# Gaussian barrier fluctuations in field emission: the assumption of independent patches

## Statement

The barrier height $\phi(\mathbf x)$ (an energy) of a planar contact is a homogeneous, isotropic Gaussian random field with mean $\bar\phi$, standard deviation $\sigma$ and correlation $c(r)$, where $c(0)=1$. The local zero-bias resistivity is $\rho(\phi)=\rho_0e^{\phi/E_{00}}$, with $\rho_0$ and the tunnelling energy $E_{00}$ the same everywhere. Let $s=\sigma/E_{00}$. If all patches conduct independently in parallel, a large contact has

$$\rho_{\rm eff}=\rho(\bar\phi)\,e^{-s^2/2}.$$

Independence means that every patch has the same voltage across its barrier. If the current instead spreads through a semiconductor of resistivity $\rho_s$, then to first order in $\rho_s$, for a layer much thicker than the correlation length,

$$\rho_c=\rho_{\rm eff}+\rho_sL,\qquad L=\int_0^\infty\left[e^{s^2c(r)}-1\right]dr .$$

For any layer thickness and any $\rho_s$, if $c(r)\ge0$,

$$\rho_{\rm eff}\le\rho_c\le\rho_{\rm eff}+\rho_sL .$$

## Where independence enters

Let $g=1/\rho(\phi)$ be the local conductance per area, and let $\langle\cdot\rangle$ denote the area average, which for a large contact equals the average over the random field. With a common barrier voltage $U$, the current density is $J=gU$, so the contact resistivity is $U/\langle J\rangle=1/\langle g\rangle$. The Gaussian average

$$\langle g\rangle=\frac{1}{\rho(\bar\phi)}\left\langle e^{-(\phi-\bar\phi)/E_{00}}\right\rangle=\frac{e^{s^2/2}}{\rho(\bar\phi)}$$

gives $\rho_{\rm eff}$. The step $J=gU$ is the one that uses independence.

## Derivation of the correction

The semiconductor is an ohmic layer of thickness $D$ with an equipotential back plane. At its front face, a potential component of wavenumber $k>0$ continues into the layer as $\sinh[k(D-z)]$. Ohm's law then relates face potential and current density by

$$w_k=Z_kJ_k,\qquad Z_k=\rho_s\frac{\tanh kD}{k}.$$

The uniform component, $k=0$, gives the ordinary layer resistance $\rho_sD$. It is not counted in $\rho_c$, so $Z_0=0$, and $U$ now denotes the mean barrier voltage. The local current obeys

$$J=g\,(U-w),\qquad w=ZJ .$$

To first order in $\rho_s$, $w=U\,Z\,\delta g$ with $\delta g=g-\langle g\rangle$. Averaging $J$ and inverting gives

$$\rho_c=\frac{U}{\langle J\rangle}=\frac1{\langle g\rangle}+\frac{\langle\delta g\,Z\,\delta g\rangle}{\langle g\rangle^2}.$$

For two points a distance $r$ apart, the sum of the two barrier deviations has variance $2\sigma^2[1+c(r)]$. Hence

$$\langle\delta g(0)\,\delta g(\mathbf r)\rangle=\langle g\rangle^2\left[e^{s^2c(r)}-1\right].$$

In the limit of a thick layer $Z_k\to\rho_s/k$, whose real-space kernel in two dimensions is $\rho_s/(2\pi r)$. The area element $2\pi r\,dr$ cancels the factor $1/(2\pi r)$, which leaves $\rho_sL$.

## Proof of the bounds

Consider current patterns with $\langle J\rangle=1$ and the functional

$$P[J]=\langle J^2/g\rangle+\langle J\,Z\,J\rangle .$$

The actual pattern $J_*$ satisfies $J_*/g+ZJ_*=\rho_c$, so $P[J_*]=\rho_c$. For $J=J_*+\eta$ with $\langle\eta\rangle=0$, the term linear in $\eta$ is $2\rho_c\langle\eta\rangle=0$, and the quadratic term is non-negative because $Z_k\ge0$. Thus $\rho_c$ is the minimum of $P$.

- **Upper bound.** The trial pattern $J=g/\langle g\rangle$ gives $1/\langle g\rangle+\langle\delta g\,Z\,\delta g\rangle/\langle g\rangle^2$. Since $\tanh kD\le1$ and the power spectrum of $\delta g$ is non-negative, this is at most $\rho_{\rm eff}+\rho_sL$.
- **Lower bound.** By the Cauchy–Schwarz inequality, $\langle J^2/g\rangle\ge\langle J\rangle^2/\langle g\rangle=\rho_{\rm eff}$.

## Size for a model of Ni on n-type 4H-SiC

The barrier spread is 70 meV. The other parameters are assumed: $E_{00}=$ 100 meV, $\rho(\bar\phi)=$ 10⁻⁶ Ω cm², $\rho_s=$ 0.005 Ω cm, and $c(r)=e^{-r^2/\ell^2}$ with $\ell=$ 20 nm. Expanding the exponential and integrating term by term gives

$$L=\ell\,\frac{\sqrt\pi}{2}\sum_{n=1}^{\infty}\frac{s^{2n}}{n!\sqrt n}.$$

| Quantity | Value |
|---|---|
| $s=\sigma/E_{00}$ | 0.700 |
| $\rho_{\rm eff}$ | 7.83 × 10⁻⁷ Ω cm² |
| $L$ | 10.4 nm |
| $\rho_sL$ | 5.21 × 10⁻⁹ Ω cm² |
| $\rho_sL/\rho_{\rm eff}$ | 0.665 % |

Barrier fluctuations lower the model's contact resistivity by 21.7 % relative to $\rho(\bar\phi)$. Spreading takes back at most 2.40 % of that reduction.

Because $L$ is proportional to $\ell$, the correction grows with the size of the patches. With the other parameters fixed, the upper bound on it reaches $1/10$ of $\rho_{\rm eff}$ at $\ell=$ 301 nm. For every shorter correlation length, the independent-patch result is within that fraction of $\rho_c$ in this model.

The proof of the bounds confines $\rho_c$ between $\rho_{\rm eff}$ and $\rho_{\rm eff}+\rho_sL$; both limits, divided by $\rho(\bar\phi)$, are plotted against $\sigma$ for $\ell=$ 20 nm and 100 nm, with $E_{00}=$ 100 meV, $\rho(\bar\phi)=$ 10⁻⁶ Ω cm² and $\rho_s=$ 0.005 Ω cm held fixed. The interval between the limits widens as the barrier spread grows, and it is wider for the longer correlation length. There the upper bound passes through a minimum and rises again, while $\rho_{\rm eff}$ keeps falling.

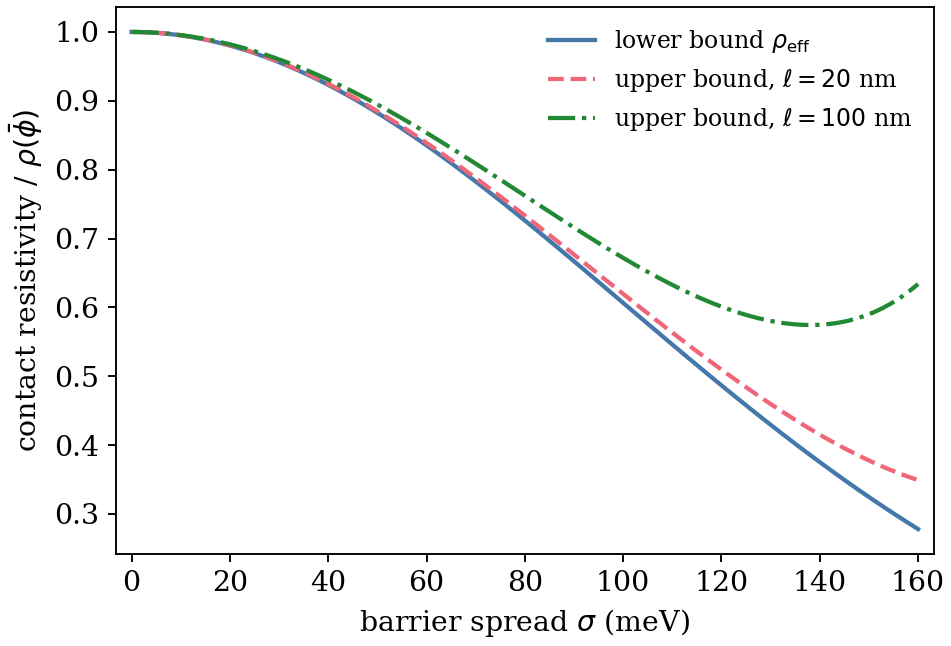

